\section*{Two modes and the top of a channel barrier}

\textbf{Lecturer.} The channel of a silicon nanosheet runs from the source end $x=0$ to the drain end $x=L$. Let $\phi(x)$ be its electrostatic potential. An electron has potential energy $-q\phi$ up to a constant, with $q>0$, so a minimum of $\phi$ is the top of the electron barrier. Two functions of position, one even and one odd about midchannel, are enough to find that minimum in closed form.

\textbf{Student.} Poisson's equation in a sheet has three dimensions. Where did the other two go?

\textbf{Lecturer.} Into the premises. The potential is taken as uniform over the cross-section. Two gates, on the upper and lower faces, share the potential $\phi_G$, which is the gate voltage minus the flat-band voltage. Each gate couples to the sheet with capacitance $C$ per area, and the side edges carry no flux. The charge density $\rho$ is fixed and uniform, with mobile charge left out. For a sheet of thickness $t$ and permittivity $\varepsilon_s$, Gauss's law on a thin slice gives
\begin{equation}
-\varepsilon_s t\,\phi'' + 2C(\phi-\phi_G)=\rho t .
\label{gauss}
\end{equation}
The first term is the net flux leaving along the channel, and the second is the flux leaving into the gates. Dividing by $2C$ gives
\begin{equation}
\lambda^2\phi''=\phi-\phi_L,\qquad
\lambda^2=\frac{\varepsilon_s t}{2C},\qquad
\phi_L=\phi_G+\frac{\rho t}{2C}.
\label{scale}
\end{equation}
The constant solution $\phi_L$ is the long-channel potential, and $\lambda$ is the scale length.

\textbf{Student.} And the source and drain?

\textbf{Lecturer.} They enter as end values. Measure the potential from $\phi_L$ and the position from midchannel:
\begin{equation}
u=\phi-\phi_L,\qquad z=\frac{x-L/2}{\lambda},\qquad \ell=\frac{L}{\lambda}.
\end{equation}
Then $u$ obeys $d^2u/dz^2=u$, with $u=S$ at $z=-\ell/2$ and $u=D$ at $z=\ell/2$. Take $S>0$ and $D>0$, so both ends lie above the long-channel potential.

\subsection*{The two-mode model}

\textbf{Student.} You promised two functions. I expect a truncated series, with an error you will ask me to forgive.

\textbf{Lecturer.} There is no series to truncate. A linear homogeneous equation of second order has a two-dimensional solution space, and $\cosh z$ and $\sinh z$ span it. Write
\begin{equation}
u(z)=A\cosh z+B\sinh z .
\label{modes}
\end{equation}
Half the sum of the end values fixes the even mode, and half their difference fixes the odd one:
\begin{equation}
A=\frac{S+D}{2\cosh(\ell/2)},\qquad
B=\frac{D-S}{2\sinh(\ell/2)} .
\label{amps}
\end{equation}

\textbf{Student.} Why not drop the odd mode? One amplitude is smaller than two.

\textbf{Lecturer.} Then the model could not hold unequal end values, because $\cosh z$ is the same at both ends. With both modes and $|B|<A$, define $m$ and $z_0$ by
\begin{equation}
m=\sqrt{A^2-B^2},\qquad \tanh z_0=-\frac{B}{A}.
\label{mz}
\end{equation}
These definitions give $A=m\cosh z_0$ and $B=-m\sinh z_0$. The addition theorem turns the two modes into one shifted curve,
\begin{equation}
u(z)=m\cosh(z-z_0).
\label{shift}
\end{equation}
Since $\cosh$ has its least value, 1, at zero argument, the minimum is $m$ and it sits at $z_0$. The even mode alone would give $A$ at midchannel, which exceeds $m$ whenever $S\neq D$.

\subsection*{Comparison with the general statement}

\textbf{Student.} The statement I want to check reads
\begin{equation}
u_{\min}=\frac{\sqrt{2SD\cosh\ell-S^2-D^2}}{\sinh\ell}.
\label{general}
\end{equation}
It has neither $A$ nor $B$ in it.

\textbf{Lecturer.} Insert the amplitudes and use $\sinh\ell=2\sinh(\ell/2)\cosh(\ell/2)$:
\begin{equation}
A^2-B^2=\frac{(S+D)^2\sinh^2(\ell/2)-(D-S)^2\cosh^2(\ell/2)}{\sinh^2\ell}.
\end{equation}
In the numerator, $S^2+D^2$ is multiplied by $\sinh^2(\ell/2)-\cosh^2(\ell/2)=-1$. The product $2SD$ is multiplied by $\sinh^2(\ell/2)+\cosh^2(\ell/2)=\cosh\ell$. The square root is therefore \eqref{general}.

\textbf{Student.} You could have made the same mistake in both amplitudes. Give me a route that never mentions them.

\textbf{Lecturer.} Use a first integral. The derivative of $u^2-(du/dz)^2$ is $2(du/dz)(u-d^2u/dz^2)$, which vanishes. That combination therefore has one value along the whole channel. At a stationary point the slope is zero, so the value is $u_{\min}^2$. At the source end we need the slope. The solution written through its end values is
\begin{equation}
u=\frac{S\sinh(\ell/2-z)+D\sinh(\ell/2+z)}{\sinh\ell},
\label{interp}
\end{equation}
and its slope at the source end is
\begin{equation}
\left.\frac{du}{dz}\right|_{-\ell/2}=\frac{D-S\cosh\ell}{\sinh\ell}.
\label{slope}
\end{equation}
Equating the two values of the first integral gives
\begin{equation}
u_{\min}^2=S^2-\frac{(D-S\cosh\ell)^2}{\sinh^2\ell}
=\frac{2SD\cosh\ell-S^2-D^2}{\sinh^2\ell}.
\end{equation}
The last step uses $\sinh^2\ell-\cosh^2\ell=-1$.

\subsection*{When the minimum is in the channel}

\textbf{Student.} So whenever the root is real, I may quote it as the barrier?

\textbf{Lecturer.} No. The point $z_0$ must also lie between the ends, so $|B|/A<\tanh(\ell/2)$. With \eqref{amps} this becomes
\begin{equation}
\frac{|D-S|}{D+S}<\tanh^2\frac{\ell}{2}=\frac{\cosh\ell-1}{\cosh\ell+1}.
\end{equation}
Let $r$ be the larger of $D/S$ and $S/D$. The left side is $(r-1)/(r+1)$, which increases with $r$, so the condition is
\begin{equation}
\cosh\ell>\max\left(\frac{D}{S},\frac{S}{D}\right).
\label{inside}
\end{equation}
It also ensures $|B|<A$, since $\tanh(\ell/2)<1$.

\textbf{Student.} And how does that differ from a real root?

\textbf{Lecturer.} Factor the radicand:
\begin{equation}
2SD\cosh\ell-S^2-D^2=(D-Se^{-\ell})(Se^{\ell}-D).
\end{equation}
For $D\ge S$ it is positive once $e^{\ell}>D/S$. Because $e^\ell>\cosh\ell$ for $\ell>0$, that is a weaker demand than \eqref{inside}. In the gap between the two, the root is the minimum of the curve continued beyond the source.

\subsection*{Numbers for the nanosheet}

\textbf{Student.} Show me a case, and tell me which numbers are silicon and which are yours.

\textbf{Lecturer.} The gate length is 12~nm, taken equal to $L$, and the drain-source voltage is 0.65~V. The sheet is given the compiled static dielectric constant of bulk silicon, 11.7 at 300~K (Ioffe Institute). The rest is a model: an assumed sheet thickness of 5~nm and, on each face, an assumed oxide of thickness 1~nm and relative permittivity 3.9. With $C=\varepsilon_{\mathrm{ox}}/t_{\mathrm{ox}}$,
\begin{equation}
\lambda=\sqrt{\frac{\varepsilon_s\,t\,t_{\mathrm{ox}}}{2\varepsilon_{\mathrm{ox}}}}
=2.74\ \mathrm{nm},\qquad \ell=4.38.
\end{equation}
The source end is assumed to lie $S=0.4$~V above the long-channel potential. Source and drain are taken to have the same built-in offset, so the drain end is higher by the applied voltage, and $D=1.05$~V. Condition \eqref{inside} holds, because $\cosh\ell=40.0$ exceeds $D/S=2.62$.

\begin{center}
\begin{tabular}{lr}
Quantity & Value (V)\\ \hline
Even amplitude $A$ & 0.1601\\
Odd amplitude $B$ & 0.07360\\
Two-mode minimum $\sqrt{A^2-B^2}$ & 0.1422\\
General statement \eqref{general} & 0.1422\\
Numerical search along \eqref{interp} & 0.1422
\end{tabular}
\end{center}

The minimum lies at $x=L/2+\lambda z_0=4.64$~nm, on the source side of midchannel. Seen from the source end, the electron barrier is $q(S-m)=0.258$~eV. These results belong to the model, since they rest on its assumed parameters.

\textbf{Student.} How much of that barrier has the drain taken away?

\textbf{Lecturer.} Keep the gate voltage and set the drain voltage to zero. Then $D=S$, the odd mode vanishes, and the minimum is
\begin{equation}
m_0=\frac{S}{\cosh(\ell/2)}=0.0883\ \mathrm{V}.
\end{equation}
Since $S$ has not changed, the drain lowers the barrier by $q(m-m_0)=53.9$~meV.

\textbf{Student.} Now let me break it. I shorten the channel to 3.5~nm and keep everything else.

\textbf{Lecturer.} Formula \eqref{general} then returns 0.363~V, a real number below $S$. But now $\cosh\ell=1.93$ is smaller than $D/S$, and the stationary point lies 1.22~nm outside the source end. Inside the channel, \eqref{slope} gives a positive slope at the source. Both terms of \eqref{interp} are nonnegative and never vanish together, so $u>0$, and $d^2u/dz^2=u$ makes the slope grow from there. The potential rises all the way to the drain. Its least value is $S$, at the source end, and no barrier stands above that end. With these end values an interior minimum requires
\begin{equation}
L>\lambda\,\mathrm{arcosh}\frac{D}{S}=4.44\ \mathrm{nm}.
\end{equation}

\subsection*{The long-channel form}

\textbf{Student.} I have also seen $2\sqrt{SD}\,e^{-L/(2\lambda)}$. Is that a different theory?

\textbf{Lecturer.} It is the limit of the same result. Take $e^{\ell}$ out of the hyperbolic functions in \eqref{general}:
\begin{equation}
u_{\min}=2\sqrt{SD}\,e^{-\ell/2}\,
\frac{\sqrt{1-(S/D+D/S)e^{-\ell}+e^{-2\ell}}}{1-e^{-2\ell}} .
\label{long}
\end{equation}
For fixed positive $S$ and $D$, the fraction tends to 1 as $\ell\to\infty$. That leaves
\begin{equation}
u_{\min}\simeq 2\sqrt{SD}\,e^{-L/(2\lambda)} .
\end{equation}

\textbf{Student.} Why half of $L$ in the exponent? The end disturbances decay over $\lambda$, so I would expect the full length.

\textbf{Lecturer.} In that limit the source contributes $Se^{-x/\lambda}$ and the drain $De^{-(L-x)/\lambda}$. The product of the two is $SDe^{-L/\lambda}$ at every $x$. A sum of two positive terms with fixed product is least when they are equal, and each is then $\sqrt{SD}\,e^{-L/(2\lambda)}$. Their sum supplies the factor 2.

\textbf{Student.} And for my 12~nm channel?

\textbf{Lecturer.} The limiting form gives 0.1449~V, which is 1.9\,\% above the two-mode minimum. The two-mode model itself needs no long-channel limit: under the premises of \eqref{gauss} and condition \eqref{inside}, its minimum and the general statement are the same function of $S$, $D$ and $L/\lambda$.

Channel length $L$ is varied in the plot of the general statement \eqref{general} and its long-channel form, with $S=0.4$~V, $D=1.05$~V and $\lambda=2.74$~nm held fixed. To the right of the vertical line at $L=4.44$~nm, the general statement gives the minimum inside the channel, and the long-channel form approaches it from above. To the left, the general statement falls below $S$, although the least potential in the channel stays at $S$.

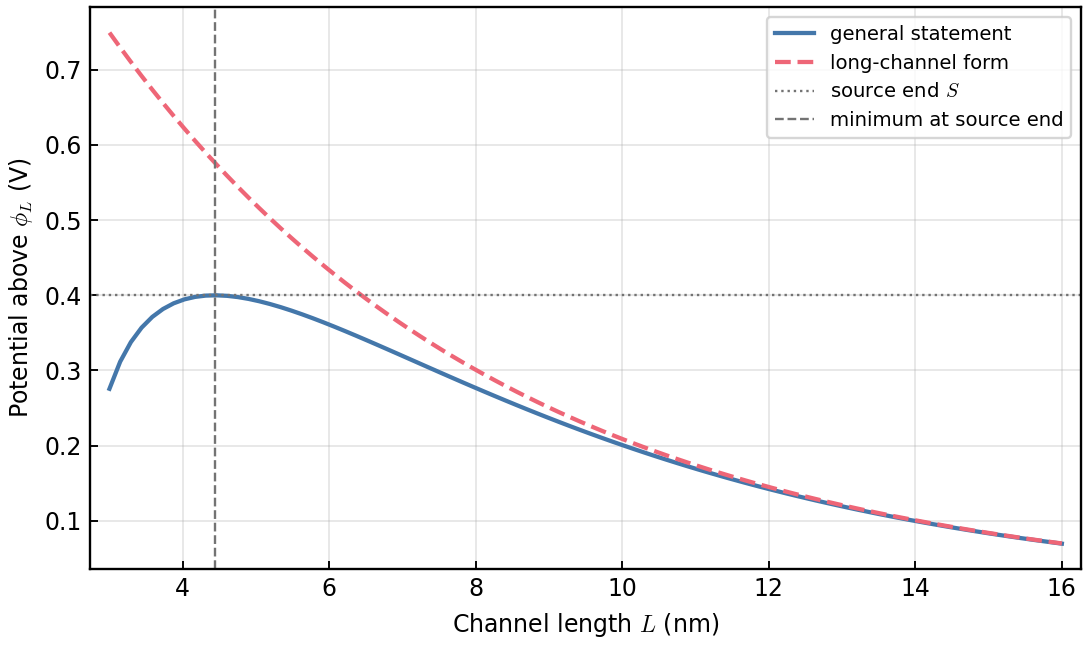

